# Choosing the steepest Gaussian for a 20% small component

You need a test function for a relativistic code: an s Gaussian $e^{-\zeta r^2}$, as steep as possible, with at most 20% of the norm in the small component. The model is the Dirac equation for one such function without a potential, on the positive-energy branch. Its kinetic energy is $t = 3\zeta/2$ (atomic units), and $E$ excludes the rest energy $c^2$. The triangle is drawn for $\zeta = 17\,700$.

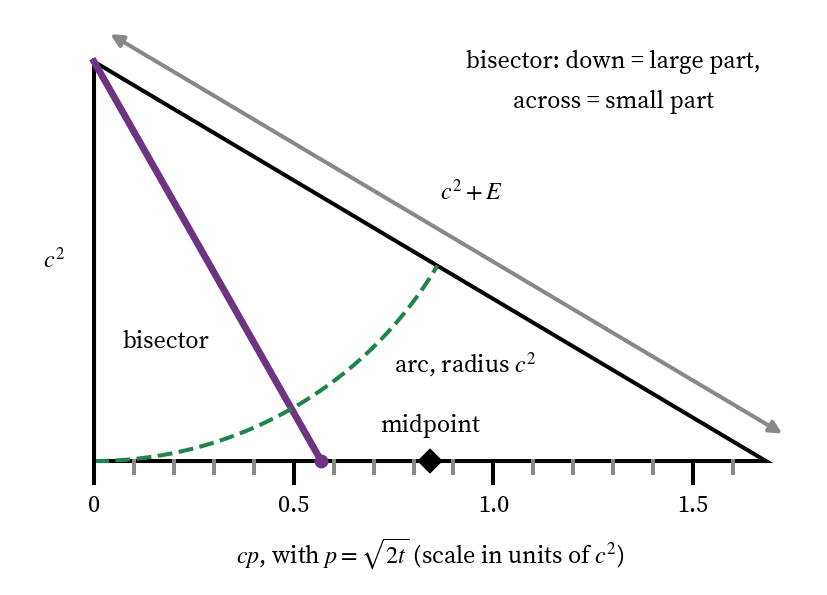

**Test the drawn function.** The purple bisector gives the two amplitudes, and their squares give the weights. A 20% share means small² : large² = 1 : 4, so the purple dot may lie no farther right than 0.5. It does, so this function is too steep.

**Find the limit.** With the dot at 0.5, the half-angle at the top has tangent 1/2. Doubling the angle puts the right-hand corner at

$$\frac{2(0.5)}{1-0.5^2}=\frac43 .$$

Read the present corner position, $u$, from the scale. Since $cp \propto \sqrt{\zeta}$,

$$\zeta_{\max}=17\,700\left(\frac{4/3}{u}\right)^2\approx 1.1\times10^4 .$$

**Choice:** $\zeta = 10\,000$, about 10% below the limit. The small component then holds 19% of the norm, a margin of one percentage point.